DEVITRIFICATION FROM ONE SURFACE: WHAT IF THE NUCLEI START LATE?

1. Result and assumption

An amorphous SiO₂ film occupies 0 ≤ z ≤ h. Crystals start at the surface z = 0 and grow into the film.

Premises:
• N sites per area, placed at random and independently (a Poisson process) on a laterally unbounded surface.
• Every crystal front moves at the same constant speed u in all directions. Fronts stop where crystals meet.
• h is fixed, and the transformation displaces no material.
• All N sites are active at t = 0.

With R = ut, b = √(πN) and x = bR, the crystalline volume fraction for R ≤ h is

X₀ = [R − F(x)/b]/h,
F(x) = exp(−x²) ∫₀ˣ exp(y²) dy (Dawson function).

The assumption examined is the last one: every nucleus has had the full time t to grow.

2. Where it enters

Take a point at depth z < R. A nucleus active since t = 0 and growing unhindered would have reached it if their lateral distance is at most √(R² − z²). The mean number of such nuclei is

M₀(z) = πN(R² − z²) = b²(R² − z²).

The assumption enters here: one radius R serves for all nuclei.

One such nucleus suffices for the point to be transformed. A crystal that blocks its front has reached the meeting point no later and grows on at the same speed u, so it reaches the point no later either. The same holds if that crystal is blocked in turn.

For a Poisson process the probability of finding no such nucleus is exp(−M₀). Averaging over depth gives

X₀ = (1/h) ∫₀ᴿ [1 − exp(−M₀)] dz
   = (1/h) [R − exp(−b²R²) ∫₀ᴿ exp(b²z²) dz].

The substitution y = bz turns the last term into F(x)/b, which is the result above.

3. Dropping it

Let each site become active after its own random delay s ≥ 0. Delays are independent of each other and of position, with mean τ and finite mean square. Write

δ = us, a = uτ = ⟨δ⟩.

Angle brackets average over the delays. A site with delay s < t would carry, if unhindered, a crystal of radius R − δ.

Swallowed sites. A site may be overrun before it becomes active. It can still be counted:
• Suppose crystal 1, active since s₁, has reached the site by time s. Their distance is then at most u(s − s₁).
• A crystal started at the site would have radius u(t − s) at time t.
• By the triangle inequality it would lie within radius u(t − s₁) of nucleus 1, hence inside a region already transformed by crystal 1 or by crystals that blocked it (section 2).
Counting the swallowed site therefore adds no volume.

The number of nuclei whose unhindered crystals would contain a given point at depth z is again Poisson distributed. Its mean is

M(z) = b² ⟨(R − δ)² − z²⟩, counting δ ≤ R − z only,

and X = (1/h) ∫₀ᴿ [1 − exp(−M)] dz.

4. First correction

Let D = M₀ − M be the loss in the mean number. One site contributes to D/b²:

2Rδ − δ² if δ ≤ R − z,
R² − z² if δ > R − z.

To first order in the delay the contribution is 2Rδ. Averaging gives D ≈ 2b²aR, independent of z. Then

exp(−M) ≈ exp(−M₀)(1 + 2b²aR),

ΔX = −(2b²aR/h) ∫₀ᴿ exp(−M₀) dz
   = −(2b²aR/h) · F(x)/b.

Since bR = x,

ΔX = −2x F(x) uτ/h.

This is the first correction. Of the delay distribution, it contains the mean alone.

5. Bound on what was left out

Two approximations were made.

(i) D was replaced by 2b²aR. Per site, the gap between 2Rδ and the true contribution is

G = δ² for δ ≤ R − z,
G = 2Rδ − R² + z² for δ > R − z.

Both are non-negative. Integrated over depth, for δ ≤ R,

∫₀ᴿ G dz = 2Rδ² − 2δ³/3 ≤ 2Rδ².

For δ > R the integral is 2R²δ − 2R³/3, also below 2Rδ². As exp(−M₀) ≤ 1, this step lowers the computed X by at most 2b²R⟨δ²⟩/h.

(ii) The exponential was linearised in D. Taylor's theorem with M, M₀ ≥ 0 gives

0 ≤ exp(−M) − exp(−M₀)(1 + D) ≤ D²/2.

Since 0 ≤ D ≤ 2b²aR, this step raises the computed X by at most 2b⁴a²R³/h.

Together:

−2b⁴a²R³/h ≤ X − (X₀ + ΔX) ≤ 2b²R⟨δ²⟩/h.

Let all delays shrink by a common factor. Both bounds then fall as its square, while ΔX falls linearly. ΔX is therefore the complete first-order term.

6. Reading the correction

Time shift. Differentiating the definition of F gives F′ = 1 − 2xF. Hence

dX₀/dt = (u/h)(1 − F′) = (u/h) 2xF,
ΔX = −τ dX₀/dt.

To first order, the whole curve X₀(t) moves later by the mean delay τ.

Relative size. Dividing by X₀,

ΔX/X₀ = −g(x) τ/t, g(x) = 2x²F/(x − F).

Sparse limit, x → 0: F = x − 2x³/3 + 4x⁵/15 − …, so

g = 3 − 4x²/5 + …

The factor 3 has a direct source. Separate hemispheres fill

X₀ ≈ 2πNR³/(3h),

and a small relative loss of radius costs three times as much relative volume.

Dense limit, x → ∞: L'Hôpital's rule gives 2xF → 1, so g → 1. The crystals have merged into a layer of thickness close to R, and the loss is that of one length. This limit is taken in the first-order coefficient, after the delay has been made small.

7. Size for sparse nuclei on a steam-annealed film

Model film: h = 1000 nm of SiO₂, with t counted from the start of the steam anneal. Assumed parameters:

N = 10⁷ cm⁻²
u = 0.1 nm/s
τ = 400 s

Then a = 40 nm. The mean number of sites in a surface disc of radius h is πNh² = 0.314. It is below 1, which is the meaning of "sparse" here.

For a comparison beyond first order, let sites activate at constant rate 1/τ. The delay density is exp(−s/τ)/τ. With v = z/R and α = τ/t, integration over the delay gives

M = x² [1 − v² − 2α + 2α² + 2α(v − α) exp(−(1 − v)/α)],

X = (R/h) ∫₀¹ [1 − exp(−M)] dv.

The last integral is done numerically.

t = 3000 s, R = 300 nm:
  X₀ = 0.00559
  first correction ΔX = −0.00222
  full change X − X₀ = −0.00171

t = 6000 s, R = 600 nm:
  X₀ = 0.0433
  first correction ΔX = −0.00840
  full change X − X₀ = −0.00737

t = 9000 s, R = 900 nm:
  X₀ = 0.138
  first correction ΔX = −0.0172
  full change X − X₀ = −0.0158

Relative to X₀, the first correction is −39.7 %, −19.4 % and −12.5 % at the three times. Its relative size falls as the anneal proceeds, while its absolute size grows.

At all three times the first correction overstates the loss. The reason is that the true contribution per site to D/b² is at most 2Rδ (G ≥ 0, section 5). Replacing it by 2Rδ overstates the loss, and this outweighs the opposite effect of linearising the exponential.

The gap between the first correction and the full change narrows as the anneal proceeds. Both are plotted as losses relative to X₀ against t, for the model film with h = 1000 nm, N = 10⁷ cm⁻², u = 0.1 nm/s and τ = 400 s. At the earliest times shown, the first correction exceeds X₀ itself, which the true loss cannot do.

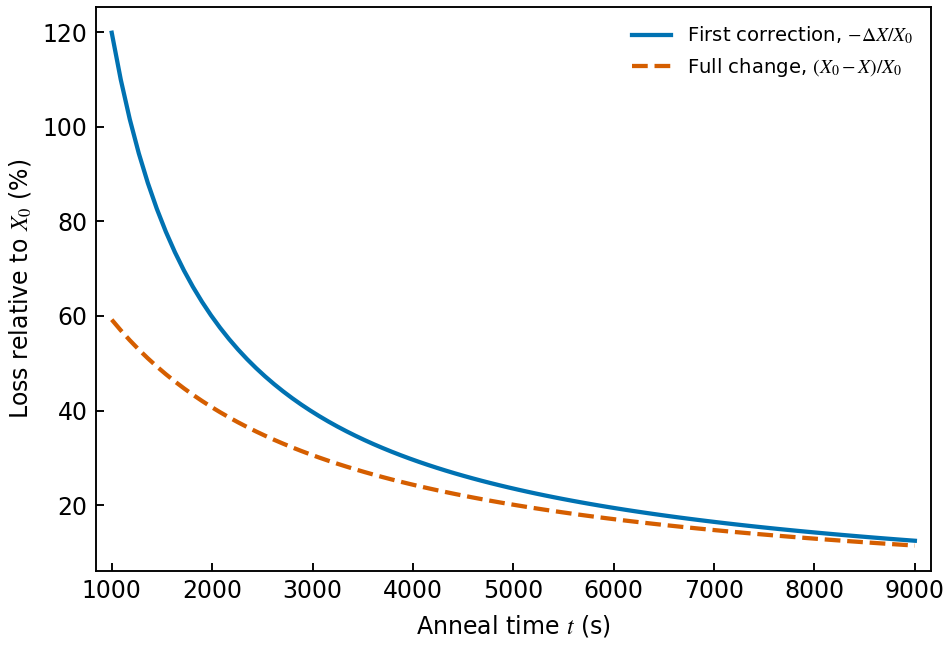

Check of the bound at t = 9000 s. For this delay law ⟨δ²⟩ = 2a². The remainder X − (X₀ + ΔX) must lie between −2.30 × 10⁻⁴ and 0.00181. Its value is 0.00141.

8. Consequence for a fitted nucleus density

Suppose u is known and N is inferred from one value of X with the undelayed formula. The fit solves

1 − F(x_f)/x_f = hX/(ut), N_f = x_f²/(πu²t²).

With the full X of the model film at t = 9000 s, N_f/N = 0.875. The late start is misread as a density too low by 12.5 %.

In the sparse limit X₀ is proportional to N, so the first-order estimate of this deficit is 3τ/t, here 13.3 %.

Remedy to first order: replace t by t − τ in X₀ before fitting. The density is then free of the error linear in τ.

9. Summary

Assumption: all nuclei active at t = 0.
Entry point: one common radius R in M₀(z).
First correction: ΔX = −2x F(x) uτ/h, a shift of the curve by τ.
Relative loss: 3τ/t in the sparse limit.
Model film at t = 9000 s: X₀ = 0.138 falls to 0.121 at first order and to 0.122 with the full delay distribution.